**Why does a wafer keep vibrating after the flash's thermal bending has died away?**

*Question.* A flash lamp heats one face of a 300 mm silicon wafer. The hot face expands, so the wafer wants to bow, and this tendency fades as exp(−t/s) with s = 7 ms. The wafer has a bending mode at 100 Hz. I expected it to bow and then relax to flat along with the temperature difference. My simulation, which has no damping, leaves it ringing instead. How large is the leftover vibration, and which part of the flash causes it?

**Answer**

The leftover curvature amplitude is

A = K₀ ωs / √(1 + ω²s²),

where K₀ is the equilibrium curvature just after the flash and ω is the angular frequency of the mode. The sudden start causes the ringing, and the later decay cancels part of it. The six problems below build this up from the elastic energy.

Premises: the wafer is a thin, linearly elastic plate with constant material coefficients. It is free of external loads and damping, and its temperature varies through the thickness but not across the face. I follow a single mode and give it the shape of a shallow spherical cap, so one curvature K(t) describes it. The flash is treated as instantaneous, and the wafer is flat and at rest before it. A prime means d/dt.

**Problem 1. What curvature does the heated wafer want?**

The plate has thickness h. Let z run from −h/2 to h/2, pointing towards the flashed face, and let θ(z) be the temperature rise. The expansion coefficient is α, and equal in-plane elastic strains e produce equal in-plane stresses Me. Find the equilibrium curvature and the elastic energy.

*Solution.* Bending gives the in-plane strain ε₀ + Kz in both directions, where ε₀ is the strain of the midplane. Positive K therefore means that the flashed face is the longer, convex one. Subtracting the free thermal expansion leaves the elastic strain

e = ε₀ + Kz − αθ.

Two equal stresses Me acting through two equal strains e store the energy ½(Me² + Me²) = Me² per volume. Per area of wafer this is

u = M ∫ (ε₀ + Kz − αθ)² dz, from −h/2 to h/2.

The cross term between ε₀ and K contains ∫ z dz = 0, so stretching and bending separate. The terms that contain K are

M [K² h³/12 − 2αK ∫ θz dz].

Completing the square gives

u = (Mh³/12)(K − K_eq)² + terms without K,

K_eq = (12α/h³) ∫ θz dz.

The integral ∫ θz dz is the thermal moment, up to the constant factor Mα. A uniform temperature rise contributes nothing to it. If the moment jumps up at t = 0 and then decays as exp(−t/s), so does the equilibrium curvature:

K_eq(t) = K₀ exp(−t/s) for t > 0, and K_eq = 0 before.

**Problem 2. How does the curvature move?**

Turn the energy into an equation of motion.

*Solution.* For a wafer of area S, the elastic energy that depends on K is ½k(K − K_eq)², with k = SMh³/6. In a fixed mode shape the displacement of every point is proportional to K, so the kinetic energy is ½mK′² with a constant m. Lagrange's equation then reads

mK″ = −k(K − K_eq).

With ω² = k/m this becomes

K″ + ω²K = ω²K_eq(t).

The flash moves the equilibrium position, but it does not move the wafer at that instant. The force is finite, so K and K′ are continuous at t = 0, and the motion starts from K(0) = 0 and K′(0) = 0.

**Problem 3. What ringing does a fading thermal moment leave?**

Find the final amplitude for a K_eq(t) that starts at t = 0, has a finite time integral of its magnitude, and tends to zero.

*Solution.* Combine velocity and curvature into one complex number,

Z = K′ + iωK.

Differentiate it and insert the equation of motion:

Z′ = K″ + iωK′ = −ω²K + ω²K_eq + iωK′ = iωZ + ω²K_eq.

This first-order equation, with Z(0) = 0, has the solution

Z(t) = ω² exp(iωt) ∫₀ᵗ K_eq(τ) exp(−iωτ) dτ.

Once K_eq has faded, the mode oscillates freely about K = 0. If its amplitude is A, then K′² + ω²K² = ω²A², which means |Z| = ωA. Therefore

A = ω |∫₀^∞ K_eq(τ) exp(−iωτ) dτ|.

The final ringing measures the content of the thermal moment at the mode's own frequency.

**Problem 4. What does the exponential decay leave?**

Evaluate A for K_eq = K₀ exp(−t/s), and find the complete motion.

*Solution.* The integral is elementary:

∫₀^∞ K₀ exp(−τ/s − iωτ) dτ = K₀ / (1/s + iω) = K₀s / (1 + iωs).

The magnitude of 1 + iωs is √(1 + ω²s²), so

A = K₀ ωs / √(1 + ω²s²).

For the complete motion, stop the integral at t:

Z(t) = [ω²K₀s / (1 + iωs)] [exp(iωt) − exp(−t/s)].

Since K is the imaginary part of Z divided by ω,

K(t) = K₀ [ωs / (1 + ω²s²)] [sin ωt − ωs cos ωt + ωs exp(−t/s)].

The last term follows the thermal moment and dies with it. The first two combine into the lasting vibration

K_ring(t) = A sin(ωt − arctan ωs).

At t = 0 the bracket in K(t) is −ωs + ωs = 0, and its time derivative is ω − ω = 0, so both starting conditions are met.

**Problem 5. Does the ringing come from the jump or from the decay?**

Separate the two contributions, then find the limits for slow and fast modes.

*Solution.* Measure the curvature from its momentary equilibrium:

Y = K′ + iω(K − K_eq) = Z − iωK_eq.

From the equation for Z,

Y′ = iωY − iωK_eq′.

Now each part of the flash can be read off.

• The jump: just after t = 0 the wafer is still flat while its equilibrium is at K₀, so Y = −iωK₀. Alone, this would give ringing of amplitude K₀.

• The decay: here K_eq′ = −(K₀/s) exp(−t/s). Apart from the common rotation exp(iωt), it adds

(iωK₀/s) ∫₀^∞ exp(−τ/s − iωτ) dτ = iωK₀ / (1 + iωs).

Alone, this would give ringing of amplitude K₀ / √(1 + ω²s²).

The sum is

−iωK₀ [1 − 1/(1 + iωs)] = −iωK₀ · iωs/(1 + iωs).

Its magnitude is ωA, with the same A as before. The amplitudes obey

A² = K₀² − K₀²/(1 + ω²s²),

so the decay always takes away some of the ringing started by the jump. How much it takes depends on the product ωs.

The split into jump and decay is plotted against ωs, with all amplitudes relative to K₀. For small ωs the decay alone would ring almost as strongly as the jump, and little vibration is left; for large ωs its contribution fades and A approaches K₀. The vertical line marks the wafer in the question, with f = 100 Hz and s = 7 ms, where most of the jump's ringing survives.

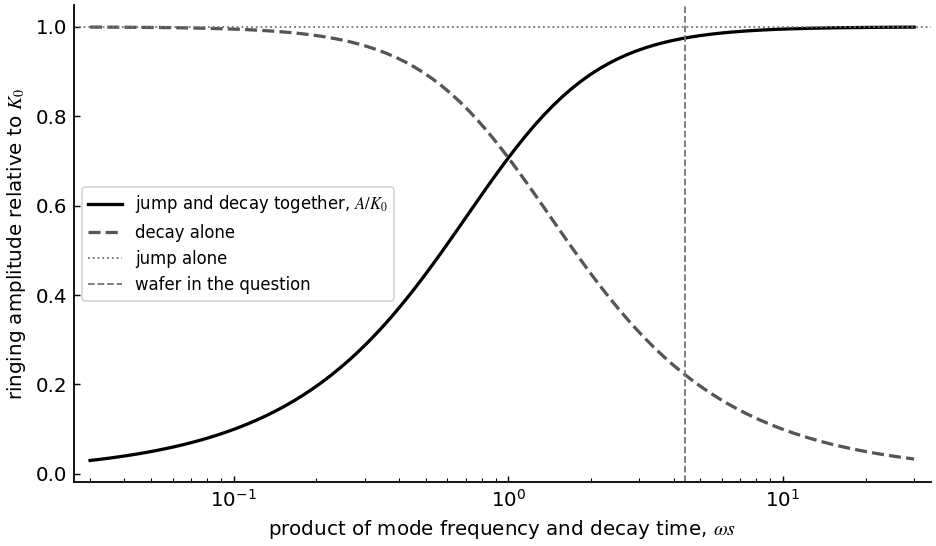

*Slow mode, ωs → 0.* Expanding the result gives

A/K₀ = ωs − (ωs)³/2 + …

The moment is gone before the wafer has moved far, so it acts as a kick. With K still near zero, K″ ≈ ω²K_eq integrates to a final velocity K′ = ω²K₀s. Dividing by ω gives the amplitude K₀ωs, in agreement with the first term.

*Fast mode, ωs → ∞.* Here

A/K₀ = 1 − 1/(2ω²s²) + …

During the first few periods the equilibrium hardly changes, and the wafer swings as K ≈ K₀(1 − cos ωt). The equilibrium then drifts back to zero over many periods and carries the centre of the oscillation with it. The amplitude K₀ remains.

This resolves the puzzle in the question. A slow decay does let the mean curvature relax smoothly to flat, but it cannot undo the oscillation that the sudden start has already set going.

**Problem 6. How strongly does the 100 Hz mode ring?**

Apply the result to the 300 mm wafer with s = 7 ms. For a deflection in micrometres, use an assumed initial equilibrium curvature K₀ = 0.01 m⁻¹.

*Solution.* The frequency f is in cycles per second, so ω = 2πf = 628 s⁻¹, and

ωs = 4.40.

The fraction of the initial equilibrium curvature that survives as vibration is

A/K₀ = ωs / √(1 + ω²s²) = 0.975.

By the split in Problem 5, the decay alone would ring with 0.222 K₀. The two contributions are out of phase in such a way that the squares subtract, which is why the jump's amplitude K₀ comes down only to 0.975 K₀.

For the assumed K₀, the residual curvature amplitude is 0.00975 m⁻¹. A shallow cap of curvature K has a height KR²/2 between centre and edge, where R is half the wafer diameter. This gives

• equilibrium height just after the flash: 112 µm
• residual vibration amplitude of that height: 110 µm
• full swing from one extreme to the other: 219 µm

These heights belong to the model with its assumed K₀. The ratio A/K₀ needs only the given frequency and decay time.

To read the residual amplitude from the simulation, wait until the thermal term in K(t) has faded. Its size relative to A is (A/K₀) exp(−t/s), which falls to 0.01 at

t = s ln[(A/K₀)/0.01] = 32.1 ms,

or 3.21 periods after the flash.

Keeping s fixed and changing only the mode frequency shows the transition between the two limits:

f = 10 Hz: ωs = 0.440, A/K₀ = 0.4026
f = 100 Hz: ωs = 4.398, A/K₀ = 0.9751
f = 1000 Hz: ωs = 43.982, A/K₀ = 0.9997

The crossover ωs = 1 lies at f = 1/(2πs) = 22.7 Hz, where A = K₀/√2. Your mode lies above it, on the fast side. The undamped simulation is therefore right to keep ringing: the thermal bow disappears, and a vibration of 0.975 K₀ stays behind.